# Random-phase crosstalk floor of an arrayed waveguide grating: notes in the margin

**Beside the statement of the result.** Let the arms of the grating carry independent Gaussian phase errors of variance $s^2$, in rad², and let $a_k>0$ be the combined input-output amplitude weight of arm $k$. Then

$$\frac{\text{mean diffuse background}}{\text{coherent peak}}=\frac{e^{s^2}-1}{N_{\rm eff}},\qquad N_{\rm eff}=\frac{\left(\sum_k a_k\right)^2}{\sum_k a_k^2}.$$

Three terms need fixing. "Mean" is an average over an ensemble of devices with the same design and different errors. "Coherent" refers to the power of the ensemble-averaged field, and "diffuse" to the mean power of the deviation from that field. The notes below use $S_n=\sum_k a_k^n$, so that $N_{\rm eff}=S_1^2/S_2$.

**Beside the transmission amplitude.** Fix one input port and one output port, and number the $M$ arms $k=0,\dots,M-1$, with $M\ge2$. The field transmitted between the two ports is

$$t(\theta)=\sum_k a_k\,e^{i(k\theta+\varphi_k)} .$$

Here $\theta$ is the design phase difference between neighbouring arms, counted from the centre of the passband. It includes the array and both star couplers, and it advances by $2\pi$ over one free spectral range. The premises are:

1. Light reaches the output port through the arms, once each, in one polarisation and one mode.
2. The weights $a_k$ and the errors $\varphi_k$ do not change with wavelength over the range considered.
3. The $\varphi_k$ are independent Gaussian variables with zero mean and common variance $s^2$.
4. The weights are the same in every device of the ensemble.

**Beside "zero mean".** Suppose that the errors had the mean $\alpha+\beta k$ instead. The constant $\alpha$ multiplies $t$ by a factor of unit modulus, which leaves the power unchanged. The slope $\beta$ replaces $\theta$ by $\theta+\beta$, which shifts the passband. After that shift is absorbed in the origin of $\theta$, the zero-mean case remains.

**Beside "averaging the phase factor".** Let $p(\varphi)$ be the Gaussian density, and define

$$f(z)=\int_{-\infty}^{\infty}p(\varphi)\,e^{iz\varphi}\,d\varphi .$$

The density obeys $\varphi\,p=-s^2p'$. Differentiating under the integral and then integrating by parts, with vanishing boundary terms, gives

$$f'(z)=i\int\varphi\,p\,e^{iz\varphi}d\varphi=-is^2\int p'\,e^{iz\varphi}d\varphi=-s^2z\,f(z).$$

Since $f(0)=1$, the solution is $f(z)=e^{-s^2z^2/2}$. At $z=1$ this is the mean phase factor of one arm,

$$m\equiv\langle e^{i\varphi_k}\rangle=e^{-s^2/2}.$$

At $z=2$ it gives $\langle\cos2\varphi_k\rangle=e^{-2s^2}$, which two later notes need.

**Beside the mean field.** Averaging $t$ term by term gives

$$\langle t(\theta)\rangle=m\,A(\theta),\qquad A(\theta)=\sum_k a_k e^{ik\theta}.$$

The mean field is therefore the error-free field scaled by $m$. Its passband shape and its sidelobes, measured relative to its own peak, are those of the design. Because the weights are positive, the triangle inequality gives $|A(\theta)|\le S_1$, with equality at $\theta=0$. The coherent peak power is

$$P_{\rm coh}=m^2S_1^2=e^{-s^2}S_1^2 .$$

**Beside the double sum.** The mean power is

$$\langle|t|^2\rangle=\sum_{k,l}a_ka_l\,e^{i(k-l)\theta}\,\langle e^{i(\varphi_k-\varphi_l)}\rangle .$$

The average on the right takes two values. For $k\ne l$, independence factorises it into $m\cdot m=e^{-s^2}$. For $k=l$, the two phases are the same variable and cancel, so the average is 1. Putting $e^{-s^2}$ on every term and then correcting the diagonal gives

$$\langle|t(\theta)|^2\rangle=e^{-s^2}|A(\theta)|^2+(1-e^{-s^2})\,S_2 .$$

The floor is this diagonal correction. Treating all pairs alike would lose it.

**Beside "the background is flat".** Write $t=\langle t\rangle+\delta t$. Since $\langle\delta t\rangle=0$, the cross terms vanish in the mean power, and

$$D\equiv\langle|\delta t|^2\rangle=\langle|t|^2\rangle-|\langle t\rangle|^2=(1-e^{-s^2})\,S_2 .$$

No $\theta$ is left. The reason is visible in

$$\delta t=\sum_k a_ku_k\,e^{ik\theta},\qquad u_k=e^{i\varphi_k}-m .$$

The $u_k$ are independent with zero mean, so terms from different arms average to zero. In the remaining terms the design phase $k\theta$ has unit modulus. The flatness belongs to the ensemble mean; in a single device $|\delta t|^2$ may vary with $\theta$.

**Beside the sign in the exponent.** Dividing the background by the coherent peak gives

$$q\equiv\frac{D}{P_{\rm coh}}=\frac{(1-e^{-s^2})S_2}{e^{-s^2}S_1^2}=\frac{e^{s^2}-1}{N_{\rm eff}} .$$

The growing exponential comes from the denominator, because the reference peak has itself lost power. A different reference changes the expression:

| Reference for the background | Ratio |
|---|---|
| coherent peak, $e^{-s^2}S_1^2$ | $q$ |
| error-free peak, $S_1^2$ | $e^{-s^2}q=(1-e^{-s^2})/N_{\rm eff}$ |
| mean total power at $\theta=0$, $P_{\rm coh}+D$ | $q/(1+q)$ |

To first order in $s^2$, the first two ratios equal $s^2/N_{\rm eff}$. So does the third, since $q/(1+q)=q-q^2+\dots$ and $q$ is itself of order $s^2$.

Relative to the coherent peak the background lies above the first-order value, and relative to the error-free peak it lies below. Both ratios are plotted against $s$ after multiplication by $N_{\rm eff}$, so the curves hold for any set of weights. They merge with $s^2$ at small errors and separate steadily as $s$ grows.

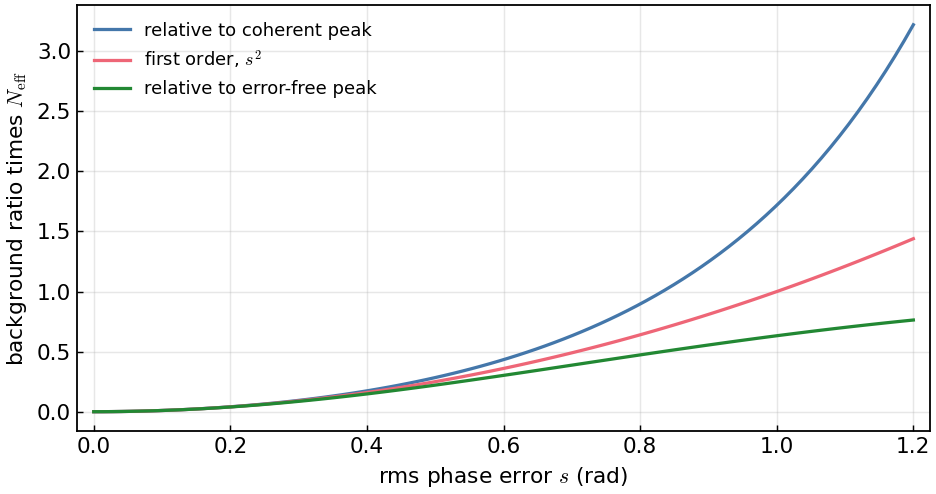

**Beside "number of arms".** The Cauchy–Schwarz inequality gives $S_1^2\le MS_2$, hence $N_{\rm eff}\le M$, with equality for equal weights. Expanding $S_1^2$ gives $S_2$ plus positive cross terms, hence $N_{\rm eff}>1$. At fixed $s$ and fixed $M$, uneven illumination therefore raises the relative floor. A common factor in all weights, such as a loss shared by every arm, cancels from $N_{\rm eff}$.

**Beside "combined weights".** Light passes two star couplers. If $g_k$ is the amplitude coupled from the input port into arm $k$, and $h_k$ the amplitude coupled from arm $k$ into the output port, then $a_k=g_kh_k$, with any phases of the couplers counted in the design phase. For two equal profiles, $h_k=g_k>0$, this becomes $a_k=g_k^2$ and

$$N_{\rm eff}=\frac{\left(\sum_k g_k^2\right)^2}{\sum_k g_k^4}.$$

Inserting the amplitudes $g_k$ of one coupler in place of $a_k$ gives a different number, $N_g=(\sum g_k)^2/\sum g_k^2$. The direction of that mistake follows from Hölder's inequality. Writing $g_k^2=(g_k)^{2/3}(g_k^4)^{1/3}$, one finds

$$\sum_k g_k^2\le\Big(\sum_k g_k\Big)^{2/3}\Big(\sum_k g_k^4\Big)^{1/3}.$$

Cubing this and dividing by $\sum g_k^2\sum g_k^4$ gives $N_{\rm eff}\le N_g$. The mistake therefore cannot overstate the floor, and it understates it whenever the profile is uneven.

**Beside "where the background power comes from".** Average the power of a single device uniformly over $\theta$ from 0 to $2\pi$. The factors $e^{i(k-l)\theta}$ with $k\ne l$ integrate to zero, so that

$$\frac1{2\pi}\int_0^{2\pi}|t(\theta)|^2d\theta=S_2$$

for any set of phase errors. The same integral applied to the coherent part gives $e^{-s^2}S_2$, and the flat background supplies the missing $(1-e^{-s^2})S_2$. Phase errors thus redistribute the port's transmission over wavelength without changing its average over $\theta$. The diffuse share of that average is $1-e^{-s^2}$, whatever the weights. The weights enter the relative floor because the coherent part is concentrated into a peak of height $e^{-s^2}S_1^2$.

**Beside "the floor under the peak".** At $\theta=0$ the mean field is real and positive. The deviation then has an in-phase part $\sum a_k(\cos\varphi_k-m)$ and a quadrature part $\sum a_k\sin\varphi_k$. Using $\langle\cos2\varphi\rangle=e^{-2s^2}$,

$$\langle(\cos\varphi-m)^2\rangle=\tfrac12(1+e^{-2s^2})-e^{-s^2}=\tfrac12(1-e^{-s^2})^2,$$

$$\langle\sin^2\varphi\rangle=\tfrac12(1-e^{-2s^2}).$$

Their sum is $1-e^{-s^2}$, as it must be. Their ratio, in-phase to quadrature, is

$$\frac{(1-e^{-s^2})^2}{1-e^{-2s^2}}=\frac{1-e^{-s^2}}{1+e^{-s^2}}=\tanh\frac{s^2}{2}.$$

As $s\to0$ this ratio vanishes: to leading order the errors rotate the peak field and leave its modulus unchanged.

**Beside "crosstalk at a neighbouring channel".** A channel with the passband offset $\theta_j$ contributes, relative to the coherent peak, the mean power

$$X_j=\frac{|A(\theta_j)|^2}{S_1^2}+q .$$

The first term is the sidelobe of the design and the second is the random-phase floor. For $J$ interfering channels of equal input power and different optical frequencies, detected over a time long enough to average out their beats, powers add. The mean total is $\sum_jX_j$, of which the floor contributes $Jq$. This sum does not require the floors at different $\theta_j$ to be independent, since expectation is linear.

**Beside "one device is not an ensemble".** Subtract the ensemble-mean field from one device's field, and average the remaining power over $\theta$:

$$B=\frac1{2\pi}\int_0^{2\pi}|\delta t|^2d\theta=\sum_k a_k^2|u_k|^2,\qquad |u_k|^2=1+m^2-2m\cos\varphi_k .$$

The mean of $|u_k|^2$ is $1+m^2-2m^2=1-e^{-s^2}$, so $\langle B\rangle=D$. Its variance is $4m^2$ times the variance of $\cos\varphi_k$ found above, which is $2e^{-s^2}(1-e^{-s^2})^2$. The arms are independent, so their variances add with weights $a_k^4$, and the relative standard deviation of $B$ is

$$\frac{\sigma_B}{D}=\frac{\sqrt{2e^{-s^2}S_4}}{S_2}.$$

The order of averaging also matters for readings in decibels. The logarithm is concave, so by Jensen's inequality the mean of $10\log_{10}B$ lies at or below $10\log_{10}\langle B\rangle$. The floor $q$ is a mean of powers, and the logarithm is taken last.

**Beside "how much phase error is allowed".** Let $q_0>0$ be the largest permitted floor as a power ratio. Since $q$ increases with $s$, solving for the error gives

$$s\le\sqrt{\ln(1+N_{\rm eff}\,q_0)} .$$

**Beside the numerical illustration.** Take a model silica-on-silicon array with 200 arms and an rms phase error of 0.05 rad. At a vacuum wavelength $\lambda$ of 1550 nm, this phase error is an rms optical path error $s\lambda/2\pi$ of 12.3 nm. Both star couplers are given the same Gaussian amplitude profile,

$$g_k=e^{-(k-k_c)^2/W^2},\qquad k_c=\frac{M-1}{2},\qquad a_k=g_k^2=e^{-2(k-k_c)^2/W^2},$$

with an assumed half-width $W$ of 70 arms at the $1/e$ amplitude. Summing over the arms gives:

| Quantity | Value |
|---|---|
| $S_1$ | 87.36 |
| $S_2$ | 62.03 |
| $N_{\rm eff}=S_1^2/S_2$ | 123.0 |
| $e^{s^2}-1$ | 0.002503 |
| floor $q$ | 2.03 × 10⁻⁵ |
| floor, $10\log_{10}q$ | -46.9 dB |

Equal weights on all arms would put the floor at -49.0 dB. Using the amplitudes of a single coupler would give $N_g$ = 161.3 and understate the model's floor by 1.2 dB. The relative standard deviation $\sigma_B/D$ from device to device is 15 %. With the assumed profile, the mean random-phase crosstalk floor of this array is thus -46.9 dB relative to its coherent peak.